**Maximum junction depth in a limited-source drive-in**

A fixed dose of acceptors that spreads into a uniformly donor-doped half-space forms a junction that first moves inward, then turns back and finally disappears at the surface. The diffusion equation gives the greatest depth, the diffusion time at which it occurs and the time at which the junction is lost.

**Premises and conventions**

The semiconductor fills the half-space x ≥ 0, with its surface at x = 0. C(x,t) is the acceptor concentration and C_B > 0 the donor concentration. Five premises are used.

1. The acceptor diffusivity D may change with time, as it does when the temperature is programmed, but it depends neither on position nor on concentration. It is positive throughout the drive-in.
2. At t = 0 the whole acceptor dose Q, a number per unit area, lies in a layer of zero thickness at the surface.
3. No acceptors or donors cross the surface during the drive-in.
4. The donors are uniform at t = 0, and the two species diffuse independently of each other.
5. All dopants are electrically active. The material is called p-type where C > C_B and n-type where C < C_B. The junction depth x_j is the depth at which C = C_B.

A uniform donor concentration has zero gradient. It therefore satisfies both the diffusion equation and the zero-flux condition, and C_B stays constant whatever the donor diffusivity is.

The symbol e denotes the base of natural logarithms, and ln the natural logarithm. The subscripts x and τ on C denote partial derivatives.

**Removing the time dependence of the diffusivity**

Under premise 1, Fick's second law reads

∂C/∂t = D(t) ∂²C/∂x².

Define the accumulated diffusion

τ(t) = ∫₀ᵗ D(t′) dt′,

which has the dimension of an area. For constant D it equals Dt. Since dτ/dt = D(t), the chain rule gives ∂C/∂t = D(t) ∂C/∂τ. Dividing by D(t) > 0 leaves

C_τ = C_xx, with C_x(0,τ) = 0 for τ > 0.  (1)

Because D is positive, τ increases strictly with time. The order of events in τ is therefore their order in time.

**The concentration profile**

Take the cosine transform

Ĉ(k,τ) = ∫₀^∞ C(x,τ) cos(kx) dx.

The solution sought has C and C_x vanishing as x → ∞, fast enough for the transform to exist and to be differentiated under the integral. Two integrations by parts give

dĈ/dτ = ∫₀^∞ C_xx cos(kx) dx = [C_x cos(kx) + k C sin(kx)]₀^∞ − k²Ĉ.

The bracket vanishes at infinity by the decay of C and C_x. At x = 0 its first term vanishes by the zero-flux condition and its second because sin 0 = 0. Hence dĈ/dτ = −k²Ĉ.

The initial layer has its full weight Q at x = 0, where cos(kx) = 1, so Ĉ(k,0) = Q. Therefore

Ĉ(k,τ) = Q exp(−k²τ).

The inverse cosine transform is

C(x,τ) = (2Q/π) J(x), where J(x) = ∫₀^∞ exp(−k²τ) cos(kx) dk.

To evaluate J, differentiate with respect to x and integrate by parts in k:

J′(x) = −∫₀^∞ k exp(−k²τ) sin(kx) dk
= [exp(−k²τ) sin(kx)/(2τ)]₀^∞ − (x/2τ) ∫₀^∞ exp(−k²τ) cos(kx) dk
= −(x/2τ) J(x).

The Gaussian integral supplies J(0) = ½√(π/τ). The first-order equation for J then has the solution J(x) = ½√(π/τ) exp(−x²/4τ), and

C(x,τ) = [Q/√(πτ)] exp(−x²/4τ).  (2)

This profile meets the initial condition. For any bounded continuous function φ, the substitution x = 2√τ s gives

∫₀^∞ C φ dx = (2Q/√π) ∫₀^∞ exp(−s²) φ(2√τ s) ds → Qφ(0) as τ → 0.

The limit may be taken under the integral because the integrand is bounded by a constant times exp(−s²). With φ = 1 the same substitution gives ∫₀^∞ C dx = Q at every τ > 0, so the dose is conserved.

**Existence and position of the junction**

At fixed τ, equation (2) decreases strictly with x, from the surface value

C_s(τ) = Q/√(πτ)  (3)

to zero. A junction at positive depth therefore exists if and only if C_s > C_B, and it is then unique. Solving C_s = C_B for τ gives

τ₀ = Q²/(πC_B²).  (4)

Since C_s falls as τ grows, the junction exists at positive depth for 0 < τ < τ₀. At τ = τ₀ it reaches the surface. For τ > τ₀ even the surface concentration is below C_B, and the whole half-space is n-type.

For 0 < τ < τ₀, set C = C_B in equation (2) and take logarithms:

x_j²/(4τ) = ln[Q/(C_B√(πτ))].

By equation (4), the argument of the logarithm is √(τ₀/τ). The logarithm is therefore ½ ln(τ₀/τ), and

x_j² = 2τ ln(τ₀/τ).  (5)

**The greatest depth**

Since x_j is positive, it is greatest where x_j² is greatest. From equation (5),

d(x_j²)/dτ = 2[ln(τ₀/τ) − 1],
d²(x_j²)/dτ² = −2/τ < 0.

The first derivative is positive for τ < τ₀/e, zero at τ = τ₀/e and negative for τ > τ₀/e. The junction therefore advances until

τ_m = τ₀/e = Q²/(πeC_B²),  (6)

and retreats from then on. Substitution of ln(τ₀/τ_m) = 1 in equation (5) gives x_m² = 2τ_m, so that

x_m = (Q/C_B) √(2/(πe)).  (7)

The numerical factor √(2/(πe)) is 0.4839. The length Q/C_B is the thickness of background material that contains as many donors per unit area as there are acceptors in the dose. The greatest junction depth is this fixed fraction of that length.

The diffusivity has dropped out of equation (7). It sets how soon the greatest depth is reached, but not the depth itself. At fixed C_B, halving the dose halves x_m and divides both τ_m and τ₀ by four.

The end of the retreat follows from equation (5) as well. Near τ₀, ln(τ₀/τ) = (τ₀ − τ)/τ₀ to first order, so x_j² approaches 2(τ₀ − τ). The depth then falls as √(2(τ₀ − τ)), and the rate dx_j/dτ tends to minus infinity as the junction meets the surface.

**Why the junction turns back**

Differentiate the condition C(x_j(τ),τ) = C_B along the path of the junction:

C_x dx_j/dτ + C_τ = 0.

With C_τ = C_xx from equation (1), this becomes dx_j/dτ = −C_xx/C_x, evaluated at x_j. Equation (2) supplies

C_x = −(x/2τ) C,
C_xx = [(x² − 2τ)/(4τ²)] C.

Hence

dx_j/dτ = (x_j² − 2τ)/(2τx_j).  (8)

The Gaussian has its inflection point at x = √(2τ). Beyond this depth its curvature is positive and acceptors accumulate; nearer the surface its curvature is negative and acceptors are depleted. The junction advances while it lies beyond the inflection point. It turns at the instant when the inflection point overtakes it, and retreats because it then lies in the region being depleted.

When does the inflection point overtake the junction? The depths of both are plotted in units of Q/C_B against τ/τ₀, a scaling in which the curves are the same for every dose and background. They cross at τ/τ₀ = 1/e = 0.368, exactly at the maximum of the junction depth; before the crossing the junction lies deeper than the inflection point, and after it shallower.

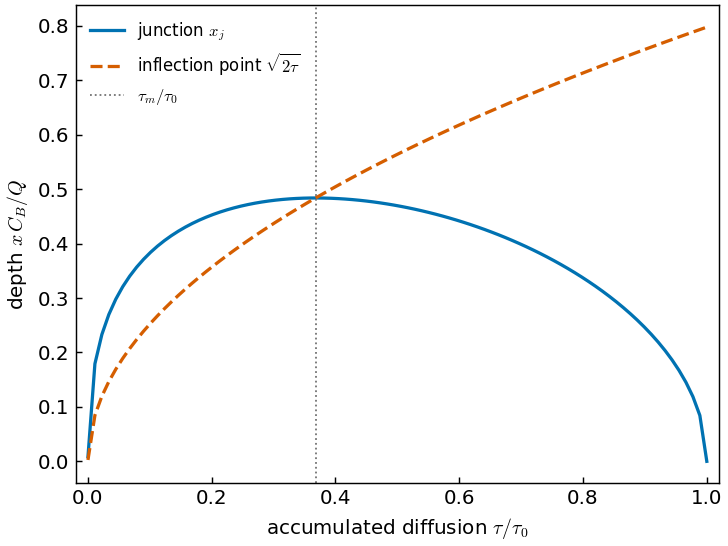

A fixed depth x > 0 gives an independent proof of the bound. At that depth, equation (2) yields

∂(ln C)/∂τ = (x² − 2τ)/(4τ²).

The concentration there rises until τ = x²/2 and falls afterwards. Its peak value is

C_peak(x) = (Q/x) √(2/(πe)).  (9)

The depth x becomes p-type at some time if and only if C_peak(x) > C_B, which is the condition x < x_m. At x = x_m the concentration touches C_B for one instant. Every deeper plane remains n-type throughout the drive-in.

Read as a design condition, equation (9) states that a junction can be placed at depth x if and only if

Q ≥ √(πe/2) C_B x,

where the factor √(πe/2) is 2.066.

**Net doping left at the greatest depth**

The net acceptor dose of the p-type layer is

N = ∫₀^(x_j) (C − C_B) dx = Q erf[x_j/(2√τ)] − C_B x_j.  (10)

Let ℓ = ln(τ₀/τ), so that τ = τ₀ exp(−ℓ). Equation (5) then gives x_j/(2√τ) = √(ℓ/2). Equations (4) and (5) together give C_B x_j/Q = √(2ℓ exp(−ℓ)/π). Therefore

N/Q = erf(√(ℓ/2)) − √(2ℓ exp(−ℓ)/π).  (11)

From equations (3) and (4), the surface concentration in the same variable is

C_s = C_B exp(ℓ/2).  (12)

At the greatest depth ℓ = 1, and C_s = √e C_B. The surface concentration has then fallen to 1.65 times the background. The division of the dose at this instant is as follows.

- Net acceptors in the p-type layer: the fraction 0.199.
- Acceptors that offset donors in that layer: the fraction 0.484.
- Acceptors beyond the junction: the fraction 1 − erf(1/√2) = 0.317.

The net dose decreases throughout the drive-in. To see this, differentiate the integral in equation (10). The term from the moving upper limit vanishes, because C = C_B there. What remains is

dN/dτ = ∫₀^(x_j) C_xx dx = C_x(x_j,τ) − C_x(0,τ) = C_x(x_j,τ) < 0.

The loss is the diffusive flux of acceptors through the plane of the junction. During the advance, greater depth is thus gained at the cost of net doping; during the retreat, both diminish.

**Two times for each smaller depth**

Let f = x_j/x_m, with 0 < f < 1. Equation (5) in the form x_j² = 2τ₀ℓ exp(−ℓ), divided by x_m² = 2τ₀/e, gives

ℓ exp(1 − ℓ) = f².  (13)

The left side rises from 0 to 1 as ℓ goes from 0 to 1. It falls back towards 0 as ℓ increases further. Equation (13) therefore has one root above 1 and one below 1. Since τ = τ₀ exp(−ℓ), the larger root belongs to the advance and the smaller root to the retreat. Because N decreases with time, the junction reached during the advance has the greater net acceptor dose at the same depth.

**Illustration: low-dose aluminium in n-type silicon**

Consider silicon with a uniform donor concentration of 10¹⁵ cm⁻³ and an aluminium dose of 3 × 10¹² cm⁻² at its surface. Aluminium is treated as a fully active acceptor that obeys the five premises. Its diffusivity is held at an assumed constant value of 10⁻¹¹ cm²/s. The times below are results of this model and rest on that assumed value. The depths do not depend on it, but they rest on the five premises.

The characteristic length is Q/C_B = 30 µm. Equation (7) gives the greatest junction depth:

x_m = 0.4839 × 30 µm = 14.5 µm.

Equation (6) gives τ_m = 1.05 × 10⁻⁶ cm². Division by the diffusivity gives a drive-in time of 1.05 × 10⁵ s, or 29.3 hours. Equation (4) gives τ₀ = 2.86 × 10⁻⁶ cm², so the junction vanishes after 79.6 hours.

Now choose f = 0.9, which corresponds to a depth of 13.1 µm. The roots of equation (13) are ℓ = 1.80 for the advance and ℓ = 0.483 for the retreat. Equations (11) and (12) then give the state of the layer at three times.

- Advance, after 13.2 hours: depth 13.1 µm, surface concentration 2.46 × 10¹⁵ cm⁻³, net acceptor dose 1.15 × 10¹² cm⁻².
- Greatest depth, after 29.3 hours: depth 14.5 µm, surface concentration 1.65 × 10¹⁵ cm⁻³, net acceptor dose 5.96 × 10¹¹ cm⁻².
- Retreat, after 49.1 hours: depth 13.1 µm, surface concentration 1.27 × 10¹⁵ cm⁻³, net acceptor dose 2.32 × 10¹¹ cm⁻².

In this model the chosen depth is first reached in less than half the time needed for the greatest depth. Continuing the drive-in from that point to the turning point deepens the junction by 1.45 µm and reduces the net acceptor dose by the factor 1.93.